Uncured rim width from oxygen resupply in ultraviolet imprint

Setup and conventions

A liquid resist film lies between a template and a substrate, both impermeable to oxygen. Its straight edge, at x = 0, is open to the ambient and is held at oxygen concentration c₀. The film fills x > 0, and its far edge is taken to infinity. I call the strip that still holds oxygen when the lamp goes off the uncured rim, and I want its width w.

Light makes chain-starting radicals at a rate Ri, counted as amount per volume and time. My premises on the chemistry are these: while any oxygen is present at a point, oxygen takes every radical made there; each radical removes one O₂ molecule; the peroxy radical that results neither grows a chain nor takes up more oxygen. The diffusion coefficient D and the rate Ri stay constant during the cure.

For a film that is lit evenly, with absorption by the initiator alone and no reflections,

Ri = Φ a I / (N_A E), with E = h c_v/λ.

Here I is the intensity, Φ the number of chain-starting radicals per absorbed photon, a the Napierian absorption coefficient of the initiator, N_A the Avogadro constant, E the photon energy, λ the vacuum wavelength and c_v the vacuum speed of light.

The setting is a model resist under a short, bright cure: I = 1 W/cm² at λ = 365 nm for tₑ = 0.2 s, in a film 100 nm thick. The assumed parameters are Φ = 1, a = 10 1/cm, D = 10⁻¹⁰ m²/s and c₀ = 1 mol/m³. All widths below therefore belong to the model.

The intensity falls through the film by at most the fraction aH = 1.0 × 10⁻⁴, where H is the film thickness. I neglect this variation, so Ri is uniform. With no oxygen flux through the two plates, c then depends on x and time alone. The formula gives Ri = 30.5 mol/(m³ s).

WRONG ATTEMPT: first-order oxygen loss. The width reached in this section is wrong.

I wrote the scavenging step as a reaction of oxygen with radicals, rate proportional to c, and set

D c″ = k c.

To fix k, I asked that the loss at the edge equal the radical production there: k c₀ = Ri, so k = Ri/c₀. The solution that stays bounded in the film is

c = c₀ exp(−x/ℓ), with ℓ = √(D/k) = √(D c₀/Ri).

In the setting ℓ = 1.81 µm.

Before using a steady profile I checked the time. The difference between the time-dependent and the steady solution of this linear model obeys the same equation with zero edge value. It starts no larger than c₀, so it stays below c₀ exp(−kt). At the end of the cure this bound is 0.0022 c₀, and I accepted the steady profile.

An exponential does not reach zero, so I had to choose where the rim ends. I took an assumed threshold c = θc₀ with θ = 0.01. This gave

w_wrong = ℓ ln(1/θ) = √(D c₀/Ri) ln(1/θ) = 8.34 µm.

That is the wrong answer.

The symptom

The first sign is that the width hangs on θ, a number that appears nowhere in the premises. Replacing θ by √θ halves ln(1/θ) and so halves the rim.

The decisive sign is the radical budget. Inside the supposed rim, radicals are made at the rate Ri at every depth. The exponential profile has them scavenged at the rate

k c = Ri exp(−x/ℓ).

The difference, Ri[1 − exp(−x/ℓ)], is positive at every x > 0. Those radicals are made and not taken by oxygen, although oxygen is present.

I added them up over the whole supposed rim. Per unit area of the edge face, the production is

Ri w_wrong = Ri ℓ ln(1/θ),

and the scavenging is

∫₀^w_wrong Ri exp(−x/ℓ) dx = Ri ℓ (1 − θ).

The fraction that escapes is therefore

f = 1 − (1 − θ)/ln(1/θ) = 0.785.

So 78.5 percent of the radicals in a strip that I had called inhibited are not inhibited. This contradicts the premise that oxygen takes every radical wherever it is present.

The intensity scaling did not warn me. Since k is proportional to Ri, and Ri to I, the wrong width also varies as I^(−1/2) at fixed θ. A plot of width against intensity on logarithmic axes has the slope −1/2 for both rate laws. The slip sits in the prefactor and in the shape of the profile.

The faulty line

The faulty line is D c″ = k c with a constant k.

The elementary step does have a rate k_O c r, where r is the radical concentration and k_O its rate constant. The mistake is to hold r fixed. With radicals in a quasi-steady state and oxygen as their sole sink, production balances scavenging:

Ri = k_O c r, hence r = Ri/(k_O c).

Where oxygen is scarcer, radicals live longer and r is higher. The product in the loss term is

k_O c r = Ri,

and c has dropped out. The loss is of zero order in oxygen: light sets its rate, and oxygen sets where it can take place.

My choice k = Ri/c₀ is k_O r with r frozen at its edge value Ri/(k_O c₀). It is right at x = 0 and too small at every point deeper in the rim.

The mended derivation

The steady balance is

D c″ = Ri for 0 < x < w, and c = 0 for x ≥ w.

There are three conditions for two integration constants and the unknown w:

c(0) = c₀, c(w) = 0, c′(w) = 0.

The third says that no oxygen flows across x = w. Beyond that plane there is none, and a finite flux arriving at it would have nowhere to go.

I integrate from the inner end. One integration with c′(w) = 0 gives

c′ = −(Ri/D)(w − x).

A second with c(w) = 0 gives

c = Ri (w − x)²/(2D).

The edge condition c(0) = c₀ then fixes the width:

c₀ = Ri w²/(2D), so w = √(2 D c₀/Ri).

With this w the profile reads

c = c₀ (1 − x/w)².

It ends at a definite depth, and no threshold enters.

The radical budget now closes. The oxygen inflow at the edge is −D c′(0) = 2Dc₀/w, and from the result for w this equals Ri w, the number of radicals made in the rim per unit area and time.

A second route gives the same width. Multiply D c″ by x and integrate over the oxygen-bearing strip. By parts,

∫₀^w x D c″ dx = D [x c′ − c]₀^w = D c₀.

The left side is also ∫₀^w x Ri dx = Ri w²/2. Equating the two returns w = √(2Dc₀/Ri). In words, the product D c₀ fixes the first moment of the loss, and a loss that runs at the full rate Ri uses up this moment at the depth w.

Since Ri is proportional to I at fixed Φ and a, the width obeys

w ∝ I^(−1/2).

In the setting, w = 2.56 µm.

Is steady state reached?

The first-order time check is void along with its rate law, so I redo it. The film starts with c = c₀ everywhere. Far from the edge there is no gradient, and oxygen falls linearly to zero in the time

t₀ = c₀/Ri = 32.8 ms.

The edge region needs a separate argument. I use u = c/c₀, ξ = x/w and τ = t/t₀. Because D c₀/(w² Ri) = 1/2, the balance becomes

∂u/∂τ = ½ ∂²u/∂ξ² − H(u), with H = 1 for u > 0 and H = 0 for u = 0.

The edge value is u = 1, the starting value is u = 1, and the steady profile is (1 − ξ)² up to ξ = 1 and zero beyond.

I compare u with trial functions B ≥ 0 for which

∂B/∂τ − ½ ∂²B/∂ξ² + H(B) ≥ 0.

Suppose B is bounded and is not below u at the start or at the edge. Wherever u exceeded B, u would be positive, so H(u) = 1 ≥ H(B), and the excess u − B would obey a diffusion equation without a positive source. An excess that is zero at the start and at the edge then stays zero. So u ≤ B at all later times. The same argument with the roles exchanged shows that u stays above the steady profile, since it starts above it. The oxygen front therefore lies at ξ ≥ 1 throughout.

For 0 ≤ τ ≤ 2 I take

B = (1 − τ/2) + (1 − ξ/√2)²,

with the second term set to zero beyond ξ = √2. At the start and at the edge B ≥ 1, as required. The time derivative contributes −1/2. The diffusion term contributes −1/2 for ξ < √2 and zero beyond. With H = 1 the sum is 0 or 1/2, so B is a valid upper bound. At τ = 2 the first term has vanished, and the oxygen is confined to ξ ≤ √2.

For τ ≥ 2 I take a parabola with a shrinking width σ(τ),

B = (1 − ξ/σ)² for ξ < σ and B = 0 beyond, with σ² = 1 + exp[−4(τ − 2)].

It starts from σ = √2, where the first bound ended. The width obeys σ dσ/dτ = −2(σ² − 1), and inserting this for ξ < σ gives

∂B/∂τ − ½ ∂²B/∂ξ² + 1 = (1 − 1/σ²)(1 − 2ξ/σ)² ≥ 0.

So this B is an upper bound as well. The front, in units of w, lies between 1 and σ. Since √(1 + q) ≤ 1 + q/2, its relative excess over the steady width is at most

½ exp[−4(t/t₀ − 2)] for t ≥ 2t₀.

To hold the excess below a chosen δ < 1/2 it is enough to expose for

t_s = t₀ [2 + ¼ ln(1/(2δ))].

For δ = 0.01 this is 97.6 ms, which is shorter than the cure of 200 ms. At the end of the cure the bound on the relative excess is 3.7 × 10⁻⁸. The steady width applies under the stated premises.

The size of the error in this setting

Correct rim: w = √(2Dc₀/Ri) = 2.56 µm.
Wrong rim: w_wrong = √(Dc₀/Ri) ln(1/θ) = 8.34 µm.

The ratio does not depend on D, c₀ or Ri:

w_wrong/w = ln(1/θ)/√2 = 3.26.

The first-order profile puts the end of the rim 5.78 µm too deep. At the true end, x = w, it still shows exp(−√2) = 0.243 of the edge concentration, where the zero-order balance has none.

The plot below shows both steady profiles, as c/c₀ against x, for D = 10⁻¹⁰ m²/s, c₀ = 1 mol/m³ and Ri = 30.5 mol/(m³ s). The parabola meets zero with a flat end at w. The exponential lies above it at every depth inside the film and has a tail that only the threshold θ = 0.01 cuts off, at w_wrong.

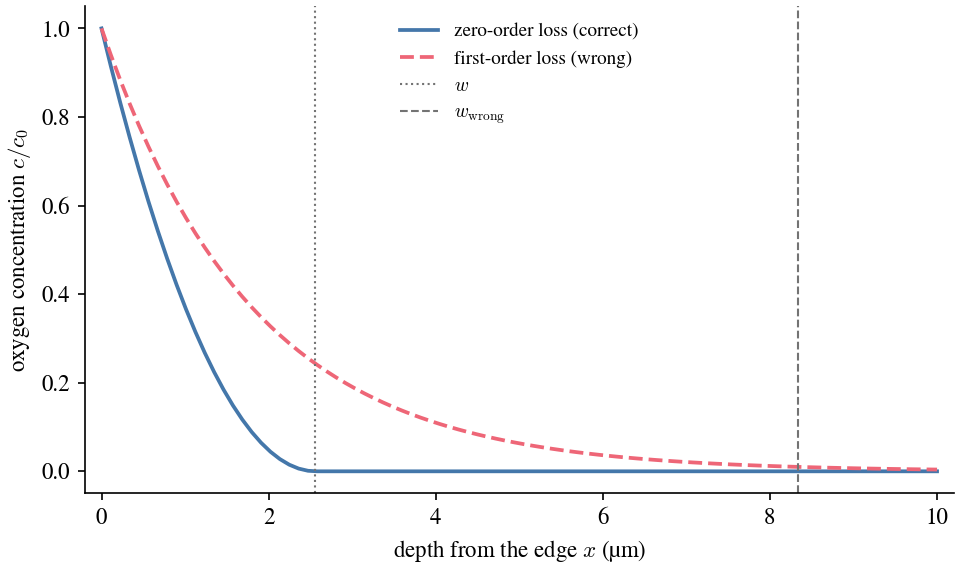

The sign of the error depends on the threshold. For θ below exp(−√2) the wrong rim is too wide, and for θ above it too narrow. If I had quoted the decay length ℓ itself as the rim, I would have been low by the factor √2. Agreement at θ = exp(−√2) would be a coincidence of the threshold, since the profile would still leave radicals unscavenged inside the rim.

The oxygen inflow is wrong too. The exponential gives D c₀/ℓ at the edge, the parabola 2Dc₀/w = √2 D c₀/ℓ. The slip thus understates the resupply by the factor √2 while it overstates the rim at the threshold I chose.

The error grows when I turn the formula round to choose an intensity. Both widths vary as I^(−1/2), so to bring w_wrong down to the rim that the present cure already gives, I would have asked for (w_wrong/w)² = 10.6 times the present intensity.

Brighter and shorter at fixed dose

The steady-state condition can be written with the dose I tₑ:

tₑ/t₀ = Ri tₑ/c₀ = Φ a I tₑ/(N_A E c₀).

At fixed dose this ratio does not change. A cure four times as bright and four times as short is as close to its own steady state as the first, and its rim is half as wide. For the dose of 200 mJ/cm² used here, the model gives:

I = 0.250 W/cm², tₑ = 0.800 s: w = 5.12 µm
I = 1 W/cm², tₑ = 0.2 s: w = 2.56 µm
I = 4 W/cm², tₑ = 0.0500 s: w = 1.28 µm

A longer exposure at the same intensity does not take the rim below w, because the front stays at or outside the steady width. Within these premises, a narrower rim needs a larger Ri, a smaller D or a smaller c₀.